# Two Cu adatoms on Cu(111): interaction through a surface band

## Problem

I model two identical Cu adatoms on Cu(111) as point scatterers in one isotropic, parabolic, two-dimensional surface band. The electrons are independent, the temperature is zero, and the Fermi level $E_F$ stays fixed. Energies are counted from the band bottom.

The band parameters are assumed, so the results belong to the model:

- Fermi energy $E_F$ = 0.4 eV (assumed)
- effective mass $m$ = 0.4 $m_e$ (assumed)
- s-wave phase shift of one adatom at $E_F$: $\delta$ = 1.2 rad (assumed)

I want:

1. the number of electrons that one adatom adds below $E_F$;
2. the interaction energy at separations $R$ of 2, 3 and 5 nm;
3. the separation between 2.5 and 3.5 nm at which the large-distance form of the energy is lowest.

## Solution

### Lloyd's formula

Let $G_0(z)=(z-H_0)^{-1}$ and $H=H_0+V$. I use the retarded limit $z=E+i0$, so the density of states per spin is $-\frac1\pi\,\mathrm{Im\,Tr}\,(z-H)^{-1}$. Two identities do the work:

$$\mathrm{Tr}\,(z-H)^{-1}=\frac{d}{dz}\ln\det(z-H),\qquad \det(z-H)=\det(z-H_0)\,\det(1-G_0V).$$

I subtract the unperturbed density of states and integrate from $-\infty$, where the logarithm starts at zero:

$$\Delta N(E)=-\frac1\pi\,\mathrm{Im}\ln\det(1-G_0V).$$

Since $V$ acts on the two defect sites alone, the determinant is $2\times2$. With site element $g$ and $T_j=v_j/(1-gv_j)$ it factorises:

$$\det(1-G_0V)=(1-gv_1)(1-gv_2)\,(1-T_1G_{12}T_2G_{21}).$$

At fixed $E_F$ the grand potential changes by $\int^{E_F}(E-E_F)\,\Delta\rho\,dE=-\int^{E_F}\Delta N\,dE$, by parts. The first two factors give the energies of the separate defects. The third is the interaction, per spin:

$$E_{\rm int}=\frac1\pi\,\mathrm{Im}\int_{-\infty}^{E_F}\ln(1-T_1G_{12}T_2G_{21})\,dE .$$

The lower limit $-\infty$ makes bound states below the band count too.

### Turning the contour

$H$ is Hermitian, so the determinants have no zeros in the upper half plane and the logarithm is analytic there. $G_{12}$ decays on the far arc between the upward vertical and the negative real axis. I therefore replace the path by the vertical line above $E_F$. With both spins,

$$E_{\rm int}=-\frac2\pi\int_0^\infty \ln\left|1-T_1G_{12}T_2G_{21}\right|_{E_F+i\eta}\,d\eta .$$

### Propagator and scatterer

In the continuum $v_j$ multiplies a two-dimensional delta function, and $G_0$ has the unit 1/(energy × area). For $E=-\hbar^2\kappa^2/2m$ I write $1/(q^2+\kappa^2)=\int_0^\infty e^{-s(q^2+\kappa^2)}ds$ and do the Gaussian integral over $\mathbf q$:

$$G_{12}=-\frac{2m}{\hbar^2}\int_0^\infty\frac{e^{-s\kappa^2-R^2/4s}}{4\pi s}\,ds=-\frac{m}{\pi\hbar^2}K_0(\kappa R).$$

Continuation to the upper half plane sets $\kappa=-ik$, with $k=\sqrt{2mE}/\hbar$ and $\mathrm{Im}\,k>0$.

The site element needs a cutoff $E_c$. The density of states per area and spin is $m/2\pi\hbar^2$, so

$$g(E)=\frac{m}{2\pi\hbar^2}\int_0^{E_c}\frac{d\varepsilon}{E-\varepsilon}=\frac{m}{2\pi\hbar^2}\left[\ln E-\ln(E-E_c)\right],$$

with the arguments of both logarithms between 0 and $\pi$. Inside the band $\mathrm{Im}\,g=-m/2\hbar^2$. From $1/T=1/v-g$ with real $v$, I can define $\delta$ between 0 and $\pi$ by $1/T(E_F)=-(m/2\hbar^2)(\cot\delta-i)$. Letting $E_c\to\infty$ at fixed $\delta$ gives

$$\frac1{T(E)}=-\frac{m}{2\hbar^2}D(E),\qquad D(E)=\cot\delta-i+\frac1\pi\ln\frac{E}{E_F}.$$

In the product the mass prefactors cancel:

$$T_1G_{12}T_2G_{21}=\frac{4}{\pi^2}\,\frac{K_0(-ikR)^2}{D_1D_2}.$$

### Part 1: electrons added by one adatom

Holding $\delta$ fixed requires $1/v=\frac{m}{2\pi\hbar^2}\left[\ln\frac{E_F}{E_c-E_F}-\pi\cot\delta\right]$, which is negative for large $E_c$. Then $1-gv=v/T$ has the phase $-\delta$, and Lloyd's formula gives $\Delta N=\delta/\pi$ per spin. For both spins:

$$\Delta N=2\delta/\pi$$

This is 0.764 electrons.

### Large-distance form

Let $x=k_FR$ and $\eta=E_Ft/x$. For large $x$ at fixed $t$, $kR\to x+it/2$ and $D_j\to e^{-i\delta_j}/\sin\delta_j$. With $K_0(\zeta)\to\sqrt{\pi/2\zeta}\,e^{-\zeta}$,

$$T_1G_{12}T_2G_{21}\to\frac{2i}{\pi x}\sin\delta_1\sin\delta_2\,e^{i(2x+\delta_1+\delta_2)}e^{-t}.$$

This is small, so $\ln|1-w|\to-\mathrm{Re}\,w$. The $t$ integral of $e^{-t}$ is 1, and

$$E_{\rm as}=-\frac{4E_F}{\pi^2}\,\sin\delta_1\sin\delta_2\,\frac{\sin(2k_FR+\delta_1+\delta_2)}{(k_FR)^2}.$$

The sine equals a cosine with its phase moved back by $\pi/2$. Negative energy means attraction.

### Part 2: energies at the three separations

The Fermi wave number is $k_F=\sqrt{2mE_F}/\hbar$ = 2.05 nm⁻¹. For equal adatoms the prefactor $4E_F\sin^2\delta/\pi^2$ is 141 meV.

At $R$ = 3 nm I get $x$ = 6.15 and $2x+2\delta$ = 14.7 rad, whose sine is 0.848. Hence $E_{\rm as}$ = 141 meV × (−0.848) / 37.8 = −3.16 meV.

For the full energy I integrate numerically

$$E_{\rm int}=-\frac{2E_F}{\pi x}\int_0^\infty\ln\left|1-\frac{4K_0\!\left(-ix\sqrt{1+it/x}\right)^2}{\pi^2\left[\cot\delta-i+\frac1\pi\ln(1+it/x)\right]^2}\right|dt .$$

I stop at $t$ = 80. Doubling this limit changes the energy at 2 nm by less than one part in a million.

| $R$ (nm) | $k_FR$ | $E_{\rm int}$ (meV) | $E_{\rm as}$ (meV) |
|---|---|---|---|
| 2 | 4.10 | 8.23 | 7.73 |
| 3 | 6.15 | −3.56 | −3.16 |
| 5 | 10.2 | 1.07 | 1.05 |

The pair repels at the first and third separations and attracts at the second; both columns agree on this. As a check on the prefactor and phase I repeated the integral at $R$ = 200 nm, where the two forms agree within one percent.

### Part 3: the attractive separation

With $\theta=2x+2\delta$,

$$\frac{dE_{\rm as}}{dx}=-\frac{8E_F\sin^2\delta}{\pi^2x^3}\,(x\cos\theta-\sin\theta),$$

so a stationary point obeys $\tan\theta=x$. On each branch of the tangent, $\tan\theta-x$ rises with $x$, so a branch holds at most one root. My window starts at $\theta$ = 12.6 rad, on the branch around $4\pi$, and ends at 16.7 rad, on the next branch, where $\tan\theta$ is still below $x$. It therefore contains one root. The slope is negative at the lower end and positive at the upper end, so this root is the minimum.

Numerically $x$ = 5.78, which gives

$$R_{\min}=x/k_F$$

or 2.82 nm. There $E_{\rm as}$ = −4.15 meV, and the full integral at the same separation gives −4.35 meV.

The separation $R$ is varied in the plot of $E_{\rm as}$, with $E_F$ = 0.4 eV, $m$ = 0.4 $m_e$ and $\delta$ = 1.2 rad held fixed; the points are the full integrals at the three separations of part 2 and at $R_{\min}$. The energy oscillates between repulsion and attraction with a shrinking amplitude. The points follow this oscillation, each a little farther from zero than the curve, and the gap is smallest at 5 nm.

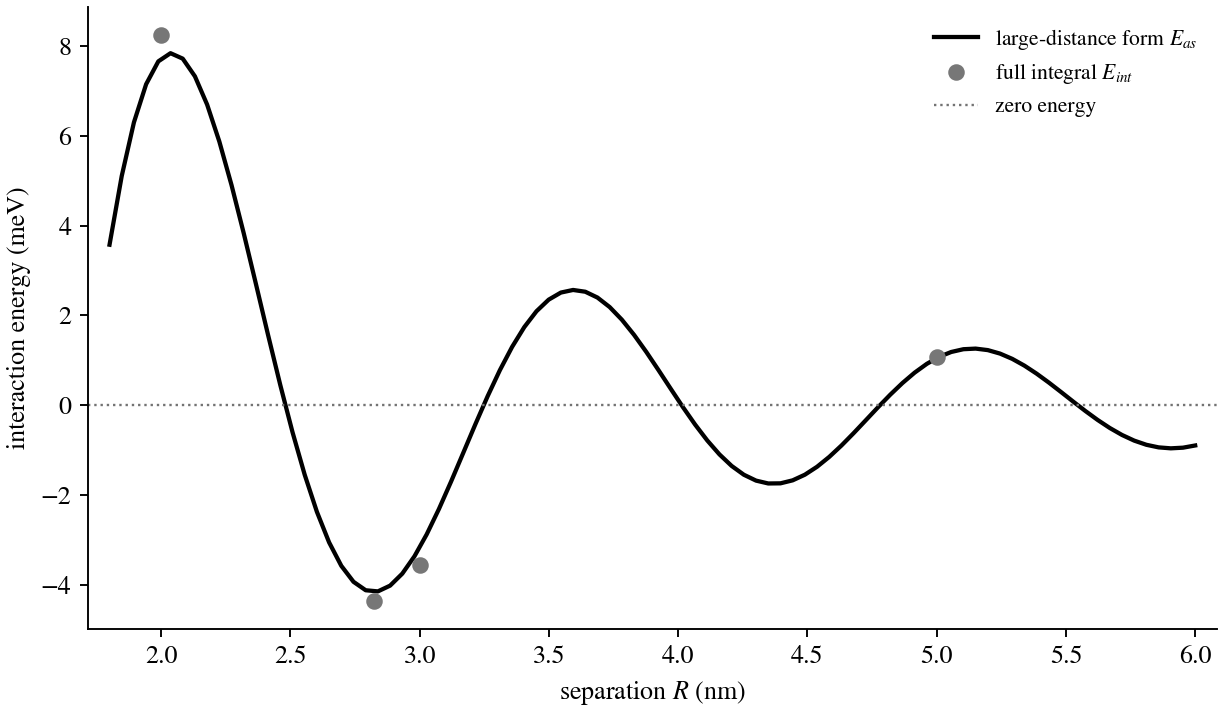

